\textbf{Lecturer.} An X-cut quartz plate fills $0<x<d$. Face 1 ($x=0$) carries aluminium, and face 2 ($x=d$) is free. Take lossless one-dimensional extensional motion, massless electrodes of area $A$ and time factor $e^{j\omega t}$. With displacement $u$, strain $S=du/dx$, stress $T$, field $E$ and uniform electric displacement $D$,
\begin{equation}
T=c^D S-hD,\qquad E=-hS+D/\varepsilon^S .
\end{equation}
For density $\rho$, set $v_D=\sqrt{c^D/\rho}$, $\beta=\omega/v_D$, $Z_0=A\rho v_D$ and $C_0=\varepsilon^S A/d$. Forces $F_i$ on the plate and face velocities $v_i$ are positive into the plate. The current $I=j\omega AD$ enters electrode 1, whose voltage relative to electrode 2 is $V$.

\textbf{Student (wrong attempt).} With $j\omega u(0)=v_1$ and $j\omega u(d)=-v_2$, the wave equation gives
\begin{equation}
j\omega u=\frac{v_1\sin\beta(d-x)-v_2\sin\beta x}{\sin\beta d}.
\end{equation}
Then $F_i=-AT$ at the faces yields
\begin{equation}
\begin{aligned}
F_1&=-j\left[Z_0\cot(\beta d)\,v_1+Z_0\csc(\beta d)\,v_2+hI/\omega\right],\\
F_2&=-j\left[Z_0\csc(\beta d)\,v_1+Z_0\cot(\beta d)\,v_2+hI/\omega\right].
\end{aligned}
\end{equation}
Integrating $E$ with $j\omega u(d)=v_2$, I get
\begin{equation}
V=-j\left[\frac{h(v_1-v_2)}{\omega}+\frac{I}{\omega C_0}\right]\quad\text{(wrong)}.
\end{equation}
Multiplying $F_2=0$ by $\sin\beta d$ and letting $\beta d\to\pi$ gives $v_1=v_2$. So the half-wave input resistance is zero.

\textbf{Lecturer.} Check the power. Add your force equations: $\cot\beta d+\csc\beta d=\cot(\beta d/2)$ vanishes at half-wave. Aluminium, taken as a half-space of impedance $Z_L$, gives $F_1=-Z_Lv_1$. Hence
\begin{equation}
v_1=\frac{2jhI}{\omega Z_L},\qquad P=\tfrac12 Z_L|v_1|^2=\frac{2h^2|I|^2}{\omega^2Z_L}.
\end{equation}
The aluminium receives power that your terminals never supply.

\textbf{Student.} But the sign of $v_2$ is a convention. How can it change a resistance?

\textbf{Lecturer.} Reverse it in all three equations and eliminating $v_2$ leaves $V/I$ unchanged. You reversed it in one. The faulty line is $j\omega u(d)=v_2$; your force equations use $-v_2$. Mended,
\begin{equation}
V=-j\left[\frac{h(v_1+v_2)}{\omega}+\frac{I}{\omega C_0}\right],
\end{equation}
and at half-wave
\begin{equation}
R_{\mathrm{in}}=\operatorname{Re}\frac VI=\frac{4h^2}{\omega^2Z_L},
\end{equation}
so $\tfrac12R_{\mathrm{in}}|I|^2=P$.

\textbf{Student.} Would the KLM circuit have agreed with me?

\textbf{Lecturer.} No, it reproduces the mended equations. Let force act as voltage and velocity as current. Two lines of impedance $Z_0$ and length $d/2$ meet at a tap with force $F_c$. Put $\theta=\beta d/2$, and let $a_i$ be the current reaching the tap from face $i$:
\begin{equation}
\begin{aligned}
F_i&=F_c\cos\theta+jZ_0a_i\sin\theta,\\
v_i&=a_i\cos\theta+j(F_c/Z_0)\sin\theta .
\end{aligned}
\end{equation}
A transformer injects $\phi I$ at the tap, so $a_1+a_2=-\phi I$, and its primary voltage is $\phi F_c$. Choose $\phi=(2h/\omega Z_0)\sin\theta$. Adding the velocities,
\begin{equation}
v_1+v_2=\frac{2jF_c}{Z_0}\sin\theta-\phi I\cos\theta .
\end{equation}
Put this into the mended voltage:
\begin{equation}
V=\phi F_c+jXI+\frac{I}{j\omega C_0},\qquad X=\frac{h^2}{\omega^2Z_0}\sin\beta d .
\end{equation}
That is $C_0$, $X$ and the primary in series. For the forces, eliminate $a_i$:
\begin{equation}
F_i=\frac{F_c}{\cos\theta}+jZ_0v_i\tan\theta .
\end{equation}
Substituting $F_c$ from the velocity sum and using $\csc2\theta-\tan\theta=\cot2\theta$ returns both force equations.

\textbf{Student.} And how many ohms did I lose?

\textbf{Lecturer.} Take 10 MHz as the half-wave frequency, $A=1$ cm$^2$, an assumed $h=4.4$ V/nm and an assumed aluminium density $\rho_{\mathrm{Al}}=2.7$ g/cm$^3$. For waves along a cube axis, $Z_L=A\sqrt{\rho_{\mathrm{Al}}C_{11}}$, with the compiled $C_{11}=106.75$ GPa (Blaschke). The model gives $R_{\mathrm{in}}=11.6$ ohm. Your answer was zero, so the error is the whole resistance. At a current amplitude of 10 mA, the missing power is 0.578 mW.

The input resistance $\operatorname{Re}(V/I)$ is plotted against the drive frequency in units of the half-wave frequency, for your voltage equation and the mended one, with $h$, $Z_L$ and the plate thickness held fixed and an assumed ratio $Z_0/Z_L=0.9$. The mended resistance stays positive throughout the range. Yours touches zero at half-wave and is negative on either side.

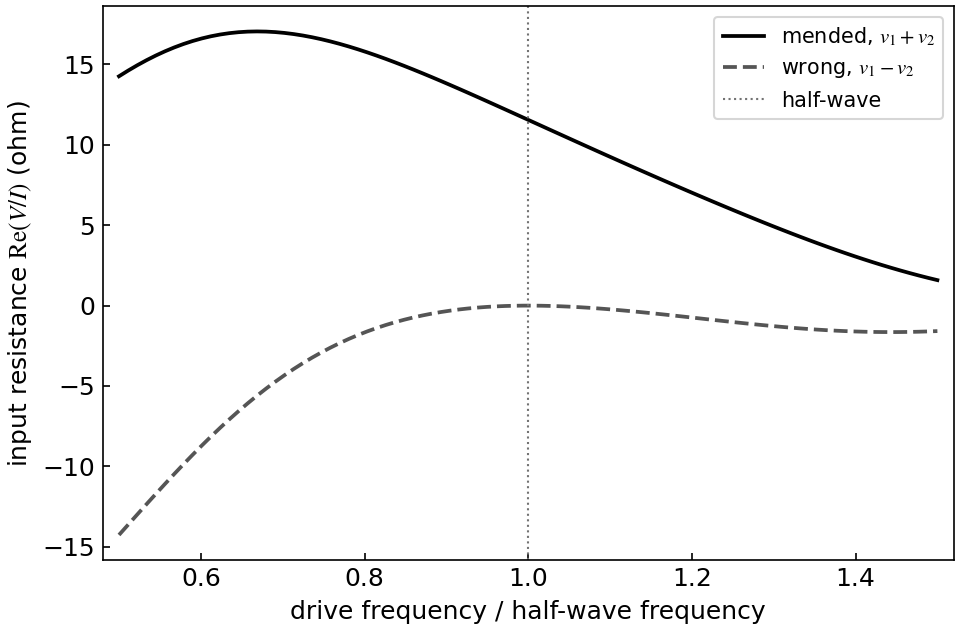

